\section{Current saturation of a metallic nanotube by optical-phonon emission}

A metallic carbon nanotube that carries electrons from a source to a drain has a largest steady current $I_0=(4e/h)\hbar\Omega$ when electrons emit optical phonons of energy $\hbar\Omega$ and reverse direction as soon as the emission is allowed. This page derives that current, the voltage at which it is reached, and the place where the electrical power goes.

\subsection{Premises and conventions}

The tube lies between $x=0$ (source) and $x=L$ (drain). The elementary charge is $e>0$, and $E$ is the total energy of an electron, kinetic plus electrostatic. The current $I$ is counted positive when the net electron flow runs from source to drain. The applied voltage $V>0$ sets the chemical potentials of the contacts:
\begin{equation}
\mu_S-\mu_D=eV .
\label{eq:bias}
\end{equation}
The model rests on these premises.
\begin{enumerate}
\item Two subbands, each with two spin states, carry the current. They supply four right-moving and four left-moving channels. Their branches are linear, with equal speeds, throughout the energies used.
\item All channels of one direction share one occupation, $f_R(E,x)$ or $f_L(E,x)$. Far below the chemical potentials both occupations are 1, and far above them both are 0.
\item The contacts are at zero temperature and do not reflect. The source fills right-moving states up to $\mu_S$, and the drain fills left-moving states up to $\mu_D$.
\item Scattering in the tube consists of the emission of a phonon with the single energy $\hbar\Omega$, which reverses the electron's direction. Phonons with the required wavevector exist at this energy. They leave the tube before they can be absorbed.
\item Emission takes place at once whenever the final state is empty.
\item The state is steady, and interference between scattering events is left out.
\end{enumerate}

\subsection{Current in terms of occupations}

Take one right-moving channel. A length $dx$ holds $dx\,dk/(2\pi)$ states in the interval $dk$, and an electron in them has velocity $v=\hbar^{-1}dE/dk$. The number of electrons that pass a point per unit time, from states in $dk$, is therefore
\begin{equation}
f_R\,v\,\frac{dk}{2\pi}
=f_R\,\frac{1}{\hbar}\frac{dE}{dk}\,\frac{dk}{2\pi}
=\frac{1}{h}\,f_R\,dE ,
\label{eq:flux}
\end{equation}
because $2\pi\hbar=h$. The velocity has cancelled against the density of states. Left-movers contribute with the opposite sign. Summing four channels gives
\begin{equation}
I=\frac{4e}{h}\int\left[f_R(E,x)-f_L(E,x)\right]dE .
\label{eq:current}
\end{equation}
Charge conservation in the steady state makes $I$ the same at every $x$.

\subsection{An upper bound on the current}

A right-mover at $E$ can emit a phonon if the left-moving state at $E-\hbar\Omega$ is empty. Since emission happens at once, no occupied right-moving state may coexist with an empty partner:
\begin{equation}
f_R(E,x)\left[1-f_L(E-\hbar\Omega,x)\right]=0 .
\label{eq:block}
\end{equation}
At each energy there are two cases. Either $f_R(E,x)=0$, or $f_L(E-\hbar\Omega,x)=1$. Occupations lie between 0 and 1, so both cases imply
\begin{equation}
f_R(E,x)\le f_L(E-\hbar\Omega,x).
\label{eq:ineq}
\end{equation}
Inserting this inequality into \eqref{eq:current} yields
\begin{equation}
I\le\frac{4e}{h}\int\left[f_L(E-\hbar\Omega,x)-f_L(E,x)\right]dE .
\label{eq:boundint}
\end{equation}
To evaluate the integral, choose a lower limit $E_1$ below which $f_L=1$ and an upper limit $E_2$ such that $f_L=0$ above $E_2-\hbar\Omega$. Shifting the variable in the first term leaves two end intervals:
\begin{equation}
\int_{E_1-\hbar\Omega}^{E_1}f_L\,dE
-\int_{E_2-\hbar\Omega}^{E_2}f_L\,dE
=\hbar\Omega-0 .
\label{eq:shift}
\end{equation}
The shape of $f_L$ between the limits has dropped out. Hence
\begin{equation}
I\le I_0,\qquad I_0=\frac{4e}{h}\,\hbar\Omega .
\label{eq:bound}
\end{equation}
The bound follows from the blocking condition and the filling of the deep and high states. It remains to show that a steady state reaches it.

\subsection{The steady state between two contacts}

Let each directed population be a filled sea with a sharp edge: right-moving states are full up to $\mu_R(x)$, and left-moving states are full up to $\mu_L(x)$. With
\begin{equation}
\Delta=\mu_R-\mu_L
\label{eq:delta}
\end{equation}
the current \eqref{eq:current} becomes
\begin{equation}
I=\frac{4e}{h}\,\Delta .
\label{eq:stepcurrent}
\end{equation}
For sharp edges, \eqref{eq:block} says that every $E<\mu_R$ must satisfy $E-\hbar\Omega\le\mu_L$. This is the condition
\begin{equation}
\Delta\le\hbar\Omega .
\label{eq:limit}
\end{equation}
If $\Delta<\hbar\Omega$, every partner state of an occupied right-moving state is full, and no phonon is emitted. If $\Delta=\hbar\Omega$, an electron at the edge $\mu_R$ can pass to the edge $\mu_R-\hbar\Omega=\mu_L$. It leaves from the top of one sea and lands on the top of the other, so both edges remain sharp.

Let $w(x)\ge0$ be the number of emissions per unit length and time. Above a fixed energy $E_b$, below which all states are full throughout the tube, the right-moving flux is $(4/h)(\mu_R-E_b)$. Each emission removes one electron from it:
\begin{equation}
\frac{4}{h}\frac{d\mu_R}{dx}=-w .
\label{eq:right}
\end{equation}
The left-moving flux is $(4/h)(\mu_L-E_b)$ and runs towards smaller $x$. It grows in that direction by the electrons it receives:
\begin{equation}
-\frac{4}{h}\frac{d\mu_L}{dx}=w .
\label{eq:left}
\end{equation}
The two edges have equal slopes. Therefore $\Delta$ is constant along the tube, as charge conservation requires.

The contacts fix $\mu_R(0)=\mu_S$ and $\mu_L(L)=\mu_D$. Write $W=\int_0^L w\,dx$ for the total emission rate. Then \eqref{eq:bias} and the integral of \eqref{eq:left} give
\begin{equation}
eV=\left[\mu_R(0)-\mu_L(0)\right]+\left[\mu_L(0)-\mu_L(L)\right]
=\Delta+\frac{h}{4}\,W .
\label{eq:split}
\end{equation}
The voltage is thus shared between a separation of the two seas and a common descent of their edges. Three statements now determine $\Delta$: it cannot exceed $\hbar\Omega$, $W$ cannot be negative, and $W$ vanishes when $\Delta<\hbar\Omega$.

\begin{itemize}
\item For $eV<\hbar\Omega$, \eqref{eq:split} gives $\Delta\le eV<\hbar\Omega$. Hence $W=0$ and $\Delta=eV$.
\item For $eV>\hbar\Omega$, \eqref{eq:split} and \eqref{eq:limit} give $W>0$. Emission requires $\Delta=\hbar\Omega$.
\item For $eV=\hbar\Omega$, a value $\Delta<\hbar\Omega$ would require $W>0$, which contradicts the absence of emission. Hence $\Delta=\hbar\Omega$ and $W=0$.
\end{itemize}

The current-voltage relation is
\begin{equation}
I=
\begin{cases}
\dfrac{4e^2}{h}\,V, & eV\le\hbar\Omega,\\
\dfrac{4e}{h}\,\hbar\Omega=I_0, & eV\ge\hbar\Omega .
\end{cases}
\label{eq:iv}
\end{equation}
The bound \eqref{eq:bound} is reached at every voltage from $\hbar\Omega/e$ upwards. Beyond this threshold, additional voltage raises the emission rate and leaves the current unchanged.

The current $I$ of \eqref{eq:iv}, in units of $I_0$, is plotted against $eV/\hbar\Omega$, together with the line $(4e^2/h)V$ that the same channels would follow without phonon emission. In these units no parameter is left to fix. The two curves coincide up to $eV=\hbar\Omega$, where the current with emission turns sharply into a plateau while the other keeps rising.

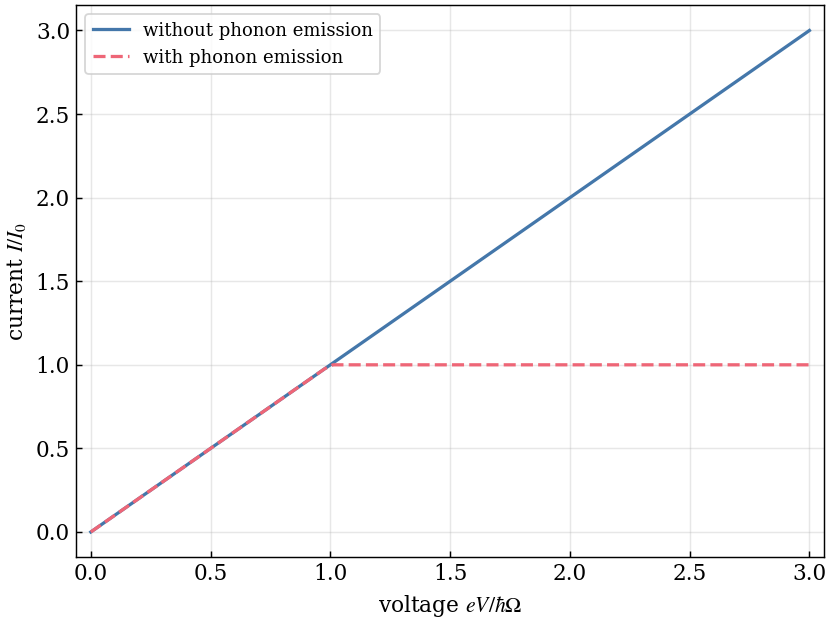

Emission by left-movers must also be checked. A left-mover at $E\le\mu_L$ would need an empty right-moving state at $E-\hbar\Omega$. Since $\Delta>0$, that energy lies below $\mu_R$ and the state is full. The reverse process is blocked throughout the solution.

The length $L$ is absent from \eqref{eq:iv}. The equations fix the integral $W$ but leave the distribution $w(x)$ free, so the position of the emissions does not affect the current under these premises.

\subsection{Where the power goes}

Above threshold, \eqref{eq:split} gives the total emission rate
\begin{equation}
W=\frac{4}{h}\left(eV-\hbar\Omega\right).
\label{eq:rate}
\end{equation}
Each event gives $\hbar\Omega$ to the lattice, so the power delivered to phonons in the tube is
\begin{equation}
P_{\mathrm{ph}}=\hbar\Omega\,W
=I_0\left(V-\frac{\hbar\Omega}{e}\right).
\label{eq:phononpower}
\end{equation}
At the drain, right-movers arrive in the energy interval from $\mu_D$ to $\mu_D+\hbar\Omega$ in excess of those that return. When they relax to $\mu_D$, they release
\begin{equation}
P_D=\frac{4}{h}\int_{\mu_D}^{\mu_D+\hbar\Omega}(E-\mu_D)\,dE
=\frac{4}{h}\frac{(\hbar\Omega)^2}{2}
=\frac{I_0\hbar\Omega}{2e}.
\label{eq:drain}
\end{equation}
At the source, net electron flow leaves from the interval between $\mu_S-\hbar\Omega$ and $\mu_S$. Electrons supplied at $\mu_S$ refill the vacated states and release $\mu_S-E$ each. The integral has the same value, so $P_S=P_D$. The sum is
\begin{equation}
P_{\mathrm{ph}}+P_S+P_D
=I_0\left(V-\frac{\hbar\Omega}{e}\right)+\frac{I_0\hbar\Omega}{e}
=I_0V .
\label{eq:balance}
\end{equation}
The energy account closes. Dividing \eqref{eq:rate} by the net electron flow $I_0/e$ gives the mean number of phonons per transferred electron:
\begin{equation}
n=\frac{eW}{I_0}=\frac{eV}{\hbar\Omega}-1 .
\label{eq:number}
\end{equation}

\subsection{A finite emission length in a uniform interior}

The premise of instantaneous emission can now be relaxed in a section far from the contacts. Let $\lambda$ be the mean distance to emission when the final state is empty. Let the occupations keep their shape while their edges descend by an energy $G>0$ per unit length. They then depend on position through $u=E+Gx$:
\begin{equation}
f_R(E,x)=g_R(u),\qquad f_L(E-\hbar\Omega,x)=g_L(u).
\label{eq:profiles}
\end{equation}
First leave out emission by left-movers. The loss from a right-moving state per unit length is $f_R(E)[1-f_L(E-\hbar\Omega)]/\lambda$, and its left-moving partner gains the same amount along its own direction of motion. With $d/dx=G\,d/du$ at fixed $E$, this means
\begin{equation}
G\frac{dg_R}{du}=G\frac{dg_L}{du}
=-\frac{g_R(1-g_L)}{\lambda}.
\label{eq:kinetic}
\end{equation}
The difference $g_R-g_L$ is constant. Both functions tend to 1 as $u\to-\infty$, so the constant is zero and $g_R=g_L=g$. Separation of variables gives
\begin{equation}
\ln\frac{g}{1-g}=-\frac{u-u_0}{G\lambda},
\qquad
g(u)=\frac{1}{1+\exp[(u-u_0)/(G\lambda)]}.
\label{eq:logistic}
\end{equation}
The edge has acquired the energy width $G\lambda$. At the same energy $E$, the left-moving occupation is $g(u+\hbar\Omega)$. The current is therefore
\begin{equation}
I=\frac{4e}{h}\int_{-\infty}^{\infty}
\left[g(u)-g(u+\hbar\Omega)\right]du=I_0,
\label{eq:samecurrent}
\end{equation}
by the shift argument of \eqref{eq:shift}, with the end intervals taken to infinity. In this uniform section, the finite emission length broadens the edges without changing the current.

The omitted emission by left-movers can be evaluated on the profile just found. Set $a=\hbar\Omega/(G\lambda)$ and $\varphi(t)=1/(1+e^t)$. For left-movers with the same $\lambda$, the ratio of reverse to forward emissions is
\begin{equation}
\rho=\frac{\int\varphi(t)[1-\varphi(t-2a)]\,dt}
{\int\varphi(t)[1-\varphi(t)]\,dt}.
\label{eq:ratio}
\end{equation}
The denominator is 1, since its integrand is $-d\varphi/dt$. For the numerator, a common denominator shows that
\begin{equation}
\varphi(t)[1-\varphi(t-2a)]
=\frac{\varphi(t-2a)-\varphi(t)}{e^{2a}-1}.
\label{eq:identity}
\end{equation}
The integral of the difference on the right is the shift $2a$. Thus
\begin{equation}
\rho=\frac{2a}{e^{2a}-1}.
\label{eq:rho}
\end{equation}
This ratio tends to zero as $\lambda\to0$, which recovers the blocked reverse process of the sharp-edged solution.

\subsection{Numerical illustration}

Consider a model tube of length 10 $\mu$m at a bias of 5 V, with an assumed phonon energy of 0.16 eV. The threshold voltage is 0.160 V, so the bias lies on the saturated branch of \eqref{eq:iv}. The current is
\begin{equation}
I=I_0=\frac{4e}{h}\,\hbar\Omega ,
\label{eq:numeric}
\end{equation}
which evaluates to 24.8 $\mu$A. Without phonon emission, the same four channels would carry $(4e^2/h)V$, or 775 $\mu$A.

Equation \eqref{eq:number} gives 30.2 phonons per transferred electron on average. The tube receives 120 $\mu$W through phonons, and the two contacts together receive 3.97 $\mu$W. Their sum is the supplied power, 124 $\mu$W.

The length enters when the emissions are assigned to positions. If they are assumed to be spread evenly, the edges descend by $G=(eV-\hbar\Omega)/L$, which is 0.484 meV/nm. They fall by one phonon energy over 331 nm. For an assumed emission length of 20 nm, the edge width $G\lambda$ is 9.68 meV, less than a tenth of the phonon energy. The reverse-to-forward ratio \eqref{eq:rho} is then 1.45 × 10⁻¹³. In the uniform interior of this model tube, the edges are narrow compared with their separation, and the saturation current remains 24.8 $\mu$A.